Dear colleague,

A single D-optimal plan also minimises the worst prediction variance of your etch-rate model if the noise is equal everywhere on the cube. Here is what happens when it grows with power.

**Where equal noise enters**

Let the mean etch rate be $f(x)'\beta$ with $f=(1,x_1,x_2,x_3)'$, so $p=4$. The coded power, pressure and gas flow each run from $-1$ to $1$. Errors are uncorrelated with variance $\sigma_0^2/\lambda(x)$, where $\lambda>0$ is known and continuous, and the fit is by weighted least squares. An approximate design $\xi$ is a probability measure on the cube, with

$$M=\int\lambda ff'\,d\xi,\qquad d(x)=f(x)'M^{-1}f(x).$$

With $N$ runs, the fitted mean at $x$ has variance $\sigma_0^2d(x)/N$.

Moving weight towards a point $x$ changes $\log\det M$ at the initial rate $\lambda(x)d(x)-p$. Since $\log\det M$ is concave, $\xi$ is D-optimal if and only if $\lambda d\le p$ on the whole cube. Moreover, every design with nonsingular $M$ satisfies

$$\int\lambda d\,d\xi=\operatorname{tr}(M^{-1}M)=p,$$

so $\max\lambda d\ge p$, and a D-optimal design has $\lambda d=p$ at its support points.

Equal noise enters now: with $\lambda=1$, these statements concern $d$ itself. A D-optimal design exists by compactness, so the smallest possible $\max d$ is $p$, and the designs that reach it are the D-optimal ones. With unequal noise, D-optimality minimises $\max\lambda d$, whereas G-optimality still asks for the smallest $\max d$.

**Noise that grows with power**

Take $\lambda=e^{-\eta x_1}$ with $\eta>0$, and write $c=\cosh\eta$, $t=\tanh\eta$. Put a fraction $(1+s)/2$ of the runs on the high-power face and the rest on the low-power face, spread equally over the four corners of each. With $m=c-s\sinh\eta$,

$$\det M=(1-s^2)m^2,$$

$$d(x)=\frac{(1+x_1)^2e^{\eta}}{2(1+s)}+\frac{(1-x_1)^2e^{-\eta}}{2(1-s)}+\frac{x_2^2+x_3^2}{m}.$$

*D-optimal plan.* Setting the derivative of $\log\det M$ to zero gives $2ts^2-s-t=0$, whose root between $-1$ and $1$ is

$$s_D=\frac{1-\sqrt{1+8t^2}}{4t}=-\eta+O(\eta^3).$$

The same condition makes $\lambda d$ equal on the two sets of corners. Its average over the design is 4, so $d=4e^{\eta x_1}$ at the corners. Between the faces, with $x_2^2=x_3^2=1$, the difference $d-4e^{\eta x_1}$ vanishes at both ends. It is convex, hence nonpositive, if

$$\frac{e^\eta}{1+s_D}+\frac{e^{-\eta}}{1-s_D}\ge4\eta^2e^\eta.$$

This holds for small $\eta$, since the left side tends to 2 and the right side to 0. Then $\lambda d\le4$ on the cube, and the plan is D-optimal among all designs. As $d$ is convex, its maximum lies at a corner: $\max d=4e^\eta$. Strict concavity of $\log\det M$ makes $M$ the same for every D-optimal design, so they all share this value.

*G-optimal plan.* Choose $s_G=t$. Then $M=I/c$ and $\max d=4c$. To show that no design does better, let $\mu$ be a probability measure with weight $(1+2t)/2$ on the high-power corners and the rest on the low-power corners, equally spread within each face. This needs $t\le1/2$. Let $A=\int ff'\,d\mu$. For any design with nonsingular $M$, $(M^{-1/2}-cM^{1/2})^2\ge0$ gives $M^{-1}\ge2cI-c^2M$, hence

$$\max d\ge\operatorname{tr}(AM^{-1})\ge8c-c^2\int\lambda f'Af\,d\xi.$$

Here $f'Af\le3+x_1^2+4tx_1$, which equals $4e^{\eta x_1}/c$ at $x_1=\pm1$. The same convexity argument gives $\lambda f'Af\le4/c$ if $2\ge4\eta^2e^\eta/c$. The lower bound is then $8c-4c=4c$, as claimed.

**The first correction**

The two criteria pull the runs in opposite directions: $s_D\approx-\eta$ and $s_G\approx+\eta$. The worst variance of the D-optimal plan exceeds the attainable minimum by the factor

$$\frac{4e^\eta}{4\cosh\eta}=1+\tanh\eta=1+\eta+O(\eta^3).$$

The minimum itself is $4+2\eta^2+O(\eta^4)$, so it moves at second order.

The worst variance of the D-optimal plan climbs steeply from the start, while the attainable minimum leaves the shared equal-noise value of 4 with zero slope, so the gap between them widens as $\eta$ grows. The curves show $\max d$ for the two plans against $\eta$, with $\lambda=e^{-\eta x_1}$ throughout.

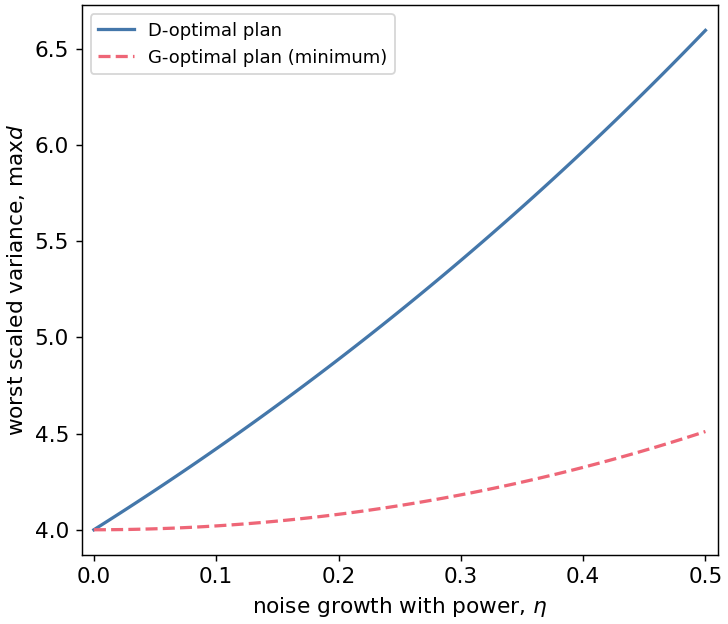

**Size on your cube**

For a model etcher I use an assumed $\eta=0.2$, which makes the variance at high power 1.49 times that at low power. The conditions above hold at this value.

| Plan | Runs at high power (%) | $\max d$ |
|---|---:|---:|
| D-optimal | 40.8 | 4.89 |
| G-optimal | 59.9 | 4.08 |

The D-optimal plan's worst variance is 19.7 % above the minimum; the first-order term gives 20 %. Since variance scales as $1/N$, matching the G-optimal plan's worst variance with the D-optimal allocation takes that same percentage more runs, with fractional run counts allowed.